# Kill ratio from inspection-to-test overlay: comments on its limits and scaling

**The result.** Electron-beam inspection flags missing contacts on each die, and electrical test later passes or fails the die. Of $n_0$ dies without a flag, $s_0$ pass; of $n_1$ dies with one flag, $s_1$ pass. The pass probabilities are $Y_0$ and $Y_1$. With equal background loss in the two groups, the kill ratio and its estimator are

$$K=1-\frac{Y_1}{Y_0},\qquad \hat K=1-\frac{s_1/n_1}{s_0/n_0},$$

and to leading order in large counts

$$\operatorname{Var}\hat K=\left(\frac{Y_1}{Y_0}\right)^2\left[\frac{1-Y_1}{n_1Y_1}+\frac{1-Y_0}{n_0Y_0}\right].\tag{1}$$

The comments below use $r=1-K=Y_1/Y_0$ and $\rho=n_1/n_0$, with $0<Y_0<1$ and $0\le K<1$ unless a limit is taken.

## Comment 1, at "equal background loss"

Let the flagged contact kill its die with probability $K$, independently of every other cause of loss. Let the die survive the other causes with the same probability in both groups. A die without a flag meets the other causes alone, so that probability is $Y_0$. A die with one flag must survive both, so $Y_1=(1-K)Y_0$. The background cancels in the quotient, but it does not cancel in the variance.

## Comment 2, at "variance"

Take die outcomes as independent and the group sizes as fixed. Then $s_1$ and $s_0$ are independent binomial counts, and the observed yields have variances $Y_i(1-Y_i)/n_i$. The derivatives of $K$ are $-1/Y_0$ with respect to $Y_1$ and $Y_1/Y_0^2$ with respect to $Y_0$. Squaring them, weighting by the variances and adding gives (1). Substituting $Y_1=rY_0$ collects everything into

$$\operatorname{Var}\hat K=\frac{r(1-hr)}{n_1Y_0},\qquad h=Y_0-\rho(1-Y_0).\tag{2}$$

At fixed background and group sizes, the variance is thus a parabola in $r$, and the single number $h$ sets its shape.

## Comment 3, at the missing units

Let $D$ be the density of flagged missing contacts and $a$ the inspected area per die. These are the two quantities with dimensions, and their one independent dimensionless product is $\lambda=Da$, the mean number of flags per die. If flags follow a Poisson law, $N$ inspected dies give the expected group sizes

$$n_0=Ne^{-\lambda},\qquad n_1=N\lambda e^{-\lambda},\qquad \rho=\lambda.$$

With these in place of the counts, $N\operatorname{Var}\hat K$ depends on $\lambda$, $K$ and $Y_0$ alone. At fixed values of those three, the standard deviation scales as $N^{-1/2}$.

The model survey, used for the numbers unless stated otherwise, has 1000 dies, an assumed flag density of 0.4 cm⁻², an assumed inspected area of 0.5 cm² per die, an assumed clean yield $Y_0=$ 0.8 and an assumed kill ratio $K=$ 0.7. Then:

- $\lambda=$ 0.200, $n_0=$ 819 and $n_1=$ 164, as expected counts;
- $Y_1=$ 0.240 and $h=$ 0.760;
- the standard deviation of $\hat K$ is 0.0420.

## Comment 4, at "small K"

Put $r=1-K$ into (2) and multiply out:

$$\operatorname{Var}\hat K=\frac{(1-h)-(1-2h)K-hK^2}{n_1Y_0},\qquad 1-h=(1+\rho)(1-Y_0).$$

The variance does not vanish with $K$. A harmless flag still carries the background noise of both groups. The leading correction is linear in $K$ and positive when $h>1/2$, so in that case a slightly more harmful flag is measured with a larger absolute error.

The crossover from unresolved to resolved lies where the standard deviation equals $K$. Write $\varepsilon=1/(n_1Y_0)$. For small $\varepsilon$ at fixed $h$, the condition $K^2=\operatorname{Var}\hat K$ gives

$$K_{\rm res}=\sqrt{\varepsilon(1-h)}-\frac{\varepsilon(1-2h)}{2}+O(\varepsilon^{3/2}).$$

The first term balances $K^2$ against $\varepsilon(1-h)$; the second follows by inserting the first into the linear term. In the model survey the two terms give 0.0448, and a numerical root of the full condition gives 0.0447.

## Comment 5, at "K near one"

For small $r$, (2) reads

$$\operatorname{Var}\hat K=\frac{r}{n_1Y_0}\,(1-hr).$$

The leading term is the counting noise of the few surviving flagged dies: divided by $r^2$ it is $1/(n_1Y_1)$, the inverse of their expected number. The clean group enters through $h$, one order later.

The plot below shows the standard deviation of $\hat K$ against $K$, with the model survey's $N=$ 1000, $\lambda=$ 0.200 and $Y_0=$ 0.8 held fixed, together with the square roots of the two leading laws for the variance. The full result starts at the small-$K$ constant, rises to a maximum, then falls and joins the small-$r$ law as $K$ approaches one. Where the two leading laws cross, the full result lies below both.

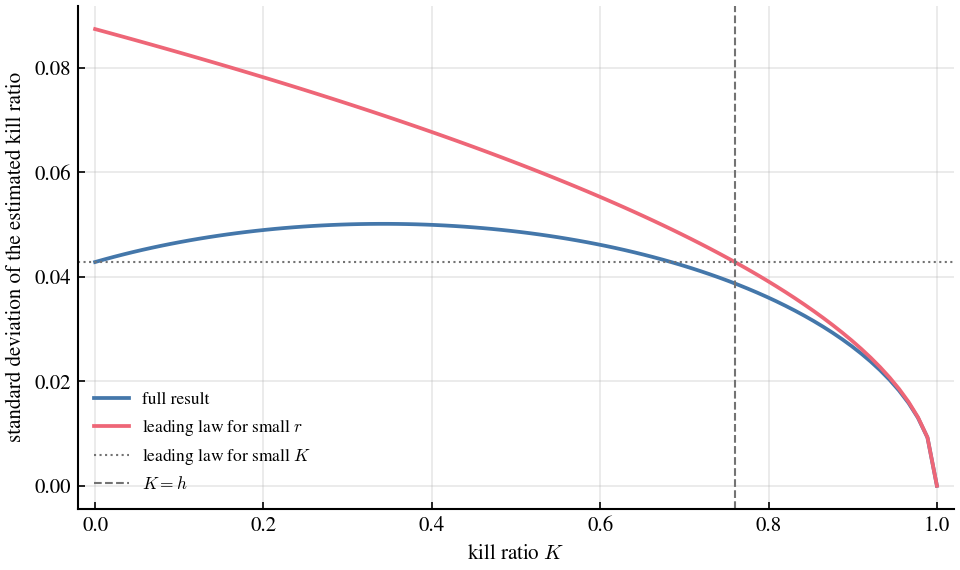

Three points on the $K$ axis follow.

- **Meeting of the two leading laws.** The constant $(1-h)/(n_1Y_0)$ of Comment 4 equals $r/(n_1Y_0)$ at $K=h$, provided $0<h<1$. In the model survey this is 0.760, and the assumed $K$ lies below it.
- **Largest variance.** For $h>1/2$ the parabola peaks at $r=1/(2h)$, with height $1/(4hn_1Y_0)$. The model survey has its peak at $K=$ 0.342. For $h\le 1/2$ the largest variance is at $K=0$.
- **Loss of relative accuracy in $r$.** The standard deviation equals $r$ itself at $r=1/(n_1Y_0+h)$, which is $K=$ 0.992 in the model survey.

If no flagged die survives, inserting $s_1=0$ into (2) returns zero variance. That zero is no statement of certainty, because $s_1=0$ has probability $(1-Y_1)^{n_1}$ for any $Y_1<1$. Requiring this probability to be at least $\delta$, and treating $Y_0$ as known, bounds the survival ratio:

$$r\le\frac{1-\delta^{1/n_1}}{Y_0}=\frac{L}{n_1Y_0}\left(1-\frac{L}{2n_1}+\dots\right),\qquad L=\ln\frac1\delta .$$

For $\delta=$ 0.05 and the model group size, zero survivors would give $r\le$ 0.0227.

## Comment 6, at "background"

Let $w=(1-Y_0)/Y_0$ be the odds of background loss. Since $1/Y_0=1+w$, (2) splits without approximation:

$$\operatorname{Var}\hat K=\frac{K(1-K)}{n_1}+\frac{w\,r(1+\rho r)}{n_1}.\tag{3}$$

For $w\to0$ the first term remains. It is the binomial variance of counting killed dies directly, and the leading correction is linear in $w$. For $w\to\infty$ the second term leads, the variance grows in proportion to $w$, and the relative correction is $K/[w(1+\rho r)]$.

The terms are equal at

$$w_c=\frac{K}{1+\rho(1-K)},\qquad Y_{0,c}=\frac{1}{1+w_c}.$$

The model survey has $Y_{0,c}=$ 0.602. Its assumed clean yield is higher, so the kill events themselves supply the larger part of the variance.

## Comment 7, at "n₁ and n₀"

The ratio of the clean-group term to the flagged-group term in (1) is $\rho q$, with

$$q=\frac{r(1-Y_0)}{1-rY_0},\qquad 0<q\le1 .$$

The upper bound holds because $r-rY_0\le1-rY_0$. The terms cross at $\rho=1/q\ge1$. With equal groups and $K>0$, the flagged group therefore contributes more noise than the clean group. In the model survey the crossover is at $\rho=$ 12.7, and the clean group supplies 1.55 % of the variance.

With the Poisson group sizes of Comment 3,

$$N\operatorname{Var}\hat K=\frac{r(1-rY_0)}{Y_0}\,e^{\lambda}\left(\frac1\lambda+q\right).$$

- **Few flags.** The factor $e^\lambda(1/\lambda+q)$ equals $1/\lambda+(1+q)+O(\lambda)$. Flagged dies are scarce, and the variance falls as $1/\lambda$.
- **Many flags.** The same factor equals $q\,e^\lambda[1+1/(q\lambda)]$. Dies with two or more flags leave both groups, and the variance grows exponentially.

Between them, at fixed $K$ and $Y_0$, the derivative has the sign of $q\lambda^2+\lambda-1$. It changes sign once, at the minimum

$$\lambda^*=\frac{2}{1+\sqrt{1+4q}}=1-q+2q^2+\dots$$

Since $q$ lies between 0 and 1, $\lambda^*$ lies between 0.618 and 1. For the model survey $\lambda^*=$ 0.931. Moving there from the present $\lambda$ would multiply the standard deviation by 0.687.

## Comment 8, at "about"

Equation (1) is the first term of an expansion in inverse counts. Write $s_0/n_0=Y_0(1+e)$, where $e$ has mean zero and variance $w/n_0$. Expanding $1/(1+e)=1-e+e^2-\dots$ and averaging over samples with $s_0\ge1$ gives the leading bias

$$\langle\hat K\rangle-K=-\frac{r\,w}{n_0}.$$

The restriction $s_0\ge1$ is needed because the quotient is undefined at $s_0=0$; its effect on the mean and variance of $e$ is exponentially small in $n_0$. By (1) the standard deviation is at least $r\sqrt{w/n_0}$, so the bias is at most a fraction $\sqrt{w/n_0}$ of it. 

A direct binomial sum for 200 dies in each group, with the model yields, gives a standard deviation of 0.03931; equation (1) gives 0.03921. The summed bias is −3.78 × 10⁻⁴, and the leading formula gives −3.75 × 10⁻⁴.

## Comment 9, at "equal", once more

Suppose inspection misses some missing contacts, and let $\mu$ be their mean number per die. Each kills with the same probability $K$, independently. To describe clustering, multiply both means, $\lambda$ and $\mu$, by a common factor $G$ drawn afresh for each die from a gamma law with mean 1 and variance $1/\alpha$. Given $G$, flagged and missed contacts are independent Poisson counts, and the missed ones leave the die alive with probability $e^{-K\mu G}$. Remaining losses are independent of $G$.

A die with one flag is selected with weight $Ge^{-\lambda G}$, a clean die with weight $e^{-\lambda G}$. The gamma averages are

$$\langle e^{-tG}\rangle=\left(1+\frac t\alpha\right)^{-\alpha},\qquad \langle Ge^{-tG}\rangle=\left(1+\frac t\alpha\right)^{-\alpha-1}.$$

Taking them at $t=\lambda+K\mu$ and $t=\lambda$ gives the apparent kill ratio $K_a=1-Y_1/Y_0$:

$$K_a-K=\frac{K(1-K)\mu}{\alpha+\lambda+K\mu}.\tag{4}$$

For weak clustering, $\alpha\to\infty$, the shift is $K(1-K)\mu/\alpha$ times $1-(\lambda+K\mu)/\alpha+\dots$, and it vanishes in the Poisson limit. Missed contacts alone therefore do not shift the apparent kill ratio; for $K>0$, missed contacts that cluster with flagged ones do. For strong clustering, $\alpha\to0$, the shift tends to $K(1-K)\mu/(\lambda+K\mu)$, with relative correction $-\alpha/(\lambda+K\mu)$. The crossover is $\alpha_c=\lambda+K\mu$, where the shift is half its strong-clustering limit.

More dies do not reduce (4). It equals the standard deviation at a sample size $N_c$, found from (1) with $K_a$ in place of $K$ and with

$$\frac{n_0}{N}=\left(1+\frac\lambda\alpha\right)^{-\alpha},\qquad \frac{n_1}{N}=\lambda\left(1+\frac\lambda\alpha\right)^{-\alpha-1}.$$

With assumed values $\alpha=$ 2 and $\mu=$ 0.2, and $Y_0$ held at its earlier value, the shift is 0.0179 and $N_c=$ 5710 dies. The model survey is smaller than this, so its random error exceeds its clustering error.

## Crossovers of the model survey

| Parameter | What happens there | Crossover | Model value |
|---|---|---|---|
| $K$ | unresolved to resolved | 0.0447 | 0.7 |
| $K$ | leading laws for small $K$ and small $r$ meet | 0.760 | 0.7 |
| $Y_0$ | background noise to kill noise | 0.602 | 0.8 |
| $\lambda$ | falling to rising variance | 0.931 | 0.200 |
| $\alpha$ | strong to weak clustering | 0.340 | 2 |
| $N$ | random error to clustering error | 5710 | 1000 |